## Appendix: Equal occupation and the freedom to choose Kohn–Sham orbitals

Methane can be described by valence orbitals of symmetry $a_1$ and $t_2$ or by four equivalent bond orbitals. Both sets give the same density and energy if all four orbitals carry the same occupation. The following derivation keeps the occupations general, so that the role of this premise is visible.

### Premises and conventions

Formulas are in Hartree atomic units; energies are quoted in eV. The treatment is spin-restricted: spatial orbital $\phi_i$ holds $f_i$ electrons, with $0<f_i\le 2$, half of them in each spin channel. With fixed $f_i$,

$$
n=\sum_i f_i|\phi_i|^2,\qquad
T_s=\sum_i f_i\langle\phi_i|-\tfrac12\nabla^2|\phi_i\rangle ,
$$

$$
E=T_s+\int n\,v\,d^3r+E_H[n]+E_{xc}[n].
$$

$E_{xc}$ is taken as an explicit density functional that is twice differentiable, also along changes of electron number. Its derivative is the local potential $v_{xc}$, and

$$
h=-\tfrac12\nabla^2+v+v_H+v_{xc},\qquad h_{ji}=\langle\phi_j|h|\phi_i\rangle .
$$

### Where equal occupation enters

Orthonormality is imposed by subtracting $\sum_{ij}\lambda_{ji}(\langle\phi_i|\phi_j\rangle-\delta_{ij})$ from $E$. Variation of $\phi_i^*$ gives

$$
f_i\,h\phi_i=\sum_j\lambda_{ji}\phi_j
\quad\Rightarrow\quad \lambda_{ji}=f_i\,h_{ji}.
$$

Variation of $\phi_j$, followed by projection on $\phi_i$, gives $\lambda_{ji}=f_j\,h_{ji}$. Both hold together if

$$
(f_i-f_j)\,h_{ji}=0 .
$$

For equal occupations, $f_i=f$, this condition is met by every orthonormal basis of the occupied space. Then $\lambda_{ji}=f\,h_{ji}$, which is Hermitian because $h$ is. Let the unitary matrix $U$ diagonalise $\lambda/f$, with eigenvalues $\varepsilon_i$, and set $\phi_i'=\sum_j\phi_jU_{ji}$. Unitarity leaves $n$ and $T_s$ unchanged, so $h$ is the same operator for both sets, and

$$
h\phi_i'=\sum_{k}\phi_k\Big(\frac{\lambda}{f}U\Big)_{ki}=\varepsilon_i\phi_i' .
$$

These are the canonical orbitals. Equal occupation is thus used twice: it makes the stationarity condition independent of the basis, and it keeps $h$ fixed while the basis is rotated.

For unequal occupations, the condition requires $h_{ji}=0$ between any two orbitals with $f_i\ne f_j$. The corresponding energy slope follows from a real rotation, $\phi_i\to\phi_i\cos\theta+\phi_j\sin\theta$ and $\phi_j\to\phi_j\cos\theta-\phi_i\sin\theta$:

$$
\left.\frac{dE}{d\theta}\right|_{0}=2(f_i-f_j)\,\mathrm{Re}\,h_{ij}.
$$

### The first correction

Start from a stationary closed shell with $f_i=2$, energy $E_0$ and operator $h_0$. Remove $q$ electrons from one normalised orbital $\chi$ in the occupied space. With $P$ the projector on that space, the one-particle density matrix becomes

$$
\gamma=2P-q\,|\chi\rangle\langle\chi| .
$$

The density changes by $-q|\chi|^2$. The kinetic and external terms are linear in $\gamma$, and the first-order changes of $E_H$ and $E_{xc}$ are the integrals of $v_H$ and $v_{xc}$ with the density change. Hence

$$
E=E_0-q\,\langle\chi|h_0|\chi\rangle+O(q^2).
$$

Relaxation of the occupied space does not alter the linear term. Let $\kappa$ be the real parameters that rotate occupied into empty orbitals. Stationarity at $q=0$ removes the term linear in $\kappa$ alone, which leaves $q\,g\cdot\kappa+\tfrac12\kappa\cdot A\kappa$ to leading order. If $A$ is positive definite, the minimum lies at $\kappa=-qA^{-1}g$ and contributes $-\tfrac12q^2\,g\cdot A^{-1}g$, which is of second order.

The first correction is therefore an energy that depends on the choice of $\chi$. At $q=0$ this dependence vanishes.

### Methane: canonical hole and bond hole

The ten electrons of methane fill five orbitals: a low-lying $a_1$ orbital, which is left unmixed, and the four valence orbitals $a,t_x,t_y,t_z$. The valence levels of $h_0$ are $\varepsilon_a$ and, threefold, $\varepsilon_t$, with $\Delta=\varepsilon_t-\varepsilon_a>0$. The bond orbitals are

$$
\begin{aligned}
b_1&=\tfrac12(a+t_x+t_y+t_z), & b_2&=\tfrac12(a+t_x-t_y-t_z),\\
b_3&=\tfrac12(a-t_x+t_y-t_z), & b_4&=\tfrac12(a-t_x-t_y+t_z).
\end{aligned}
$$

In this basis $h_0$ has equal diagonal elements and equal off-diagonal elements:

$$
\langle b_k|h_0|b_k\rangle=\frac{\varepsilon_a+3\varepsilon_t}{4},\qquad
\langle b_k|h_0|b_l\rangle=-\frac{\Delta}{4}\quad(k\ne l).
$$

For any valence orbital $\chi$ with $a_1$ weight $w_a=|\langle a|\chi\rangle|^2$, the expectation value is $\varepsilon_t-\Delta\,w_a$. The first-order energy, measured from that of a $t_2$ hole, is therefore

$$
\delta E=q\,\Delta\,w_a .
$$

A bond orbital has $w_a=\tfrac14$, so a bond hole costs $q\Delta/4$ more than a $t_2$ hole. For a numerical size, take an assumed level separation $\Delta=$ 10 eV and remove $q=$ 0.1 electrons. The values below belong to this model.

| Electrons removed from | First-order energy above the $t_2$ hole | Value (eV) |
|---|---:|---:|
| one $t_2$ orbital | $0$ | 0 |
| one bond orbital | $q\Delta/4$ | 0.250 |
| all four valence orbitals, $q/4$ each | $q\Delta/4$ | 0.250 |
| the valence $a_1$ orbital | $q\Delta$ | 1 |

The second and third rows agree because the diagonal element of a bond orbital is the mean of the four valence levels. They differ in their symmetry under mixing: the even distribution leaves the four valence occupations equal, so that bond and canonical orbitals still describe the same state. The single bond hole does not.

The bond hole also violates the stationarity condition. With $f_1=2-q$ and $f_2=2$, the two expressions for $\lambda_{21}$ differ to first order by

$$
(f_1-f_2)\,\langle b_2|h_0|b_1\rangle=\frac{q\Delta}{4}.
$$

Rotating the hole as $\chi=b_1\cos\theta+b_2\sin\theta$ gives

$$
E-E_0=-q\left[\frac{\varepsilon_a+3\varepsilon_t}{4}-\frac{\Delta}{4}\sin2\theta\right]+O(q^2).
$$

The slope at $\theta=0$ is $q\Delta/2$. At $\theta=-\pi/4$ the hole is $(b_1-b_2)/\sqrt2=(t_y+t_z)/\sqrt2$, a pure $t_2$ orbital, and the first-order excess of $q\Delta/4$ has vanished.

### Size of the next term in a four-site model

The second-order term can be evaluated in a model whose four sites are the bond orbitals. Let $n_s$ be the occupation of site $s$, and let the Hartree and exchange-correlation energies together be $\tfrac{u}{2}\sum_s n_s^2$, with an assumed $u=$ 10 eV. At full filling the resulting potential is the same on all sites, and the levels $\varepsilon_a$ and $\varepsilon_t$ include it. The model has no empty orbitals, so there is no relaxation into them.

For a hole $\chi=\sum_s c_s b_s$ with real $c_s$, the energy is

$$
E=E_0-q\langle\chi|h_0|\chi\rangle+\frac{u q^2}{2}\sum_s c_s^4 .
$$

The sum is $1$ for $b_1$ and $\tfrac14$ for $t_z=\tfrac12(b_1-b_2-b_3+b_4)$. Hence

$$
E_{\text{bond}}-E_{t_z}=\frac{q\Delta}{4}+\frac{3uq^2}{8}.
$$

The second term is 0.0375 eV, or 0.150 of the first. Their ratio, $3uq/(2\Delta)$, is proportional to $q$. In this model the total cost of placing the hole in a bond orbital instead of $t_z$ is 0.287 eV, whereas at $q=0$ the bond and canonical descriptions have the same energy.

Both curves start from zero at $q=0$ and separate as $q$ grows. They show the energy of a bond hole above that of a $t_z$ hole against the number of electrons removed, once to first order (straight line) and once with the second-order term of the four-site model (upper curve). The level separation $\Delta=$ 10 eV and the interaction $u=$ 10 eV are held fixed.

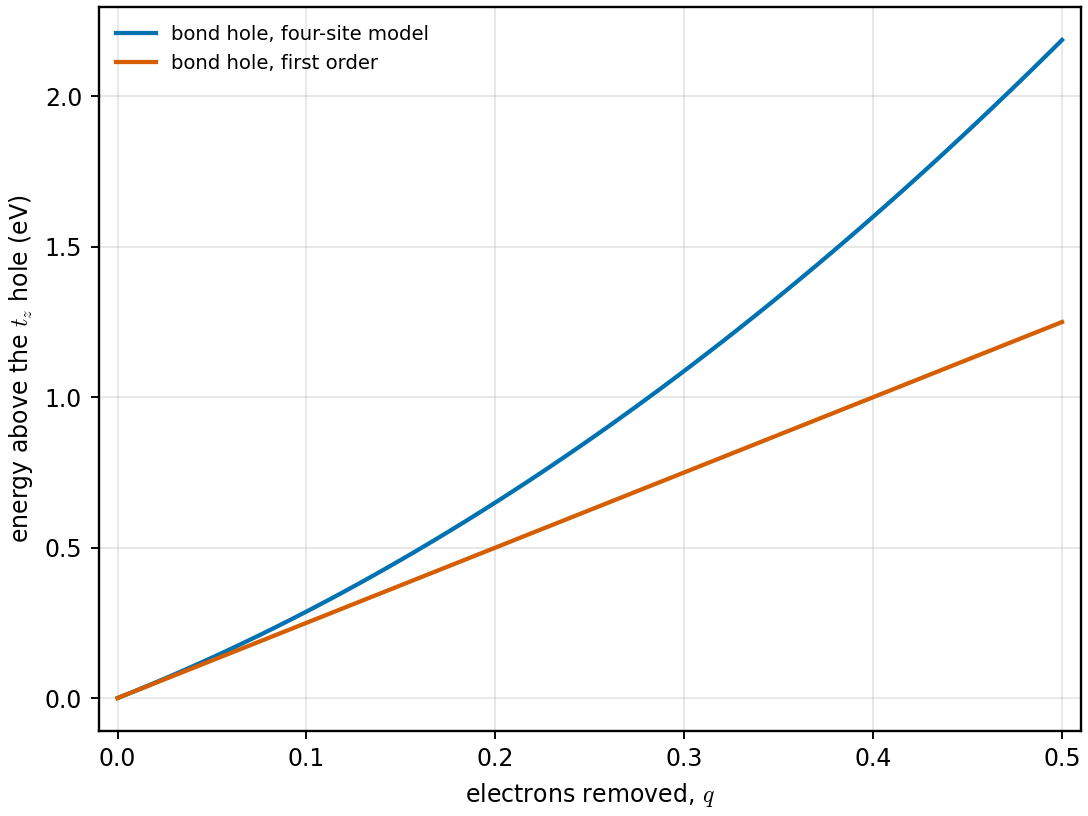

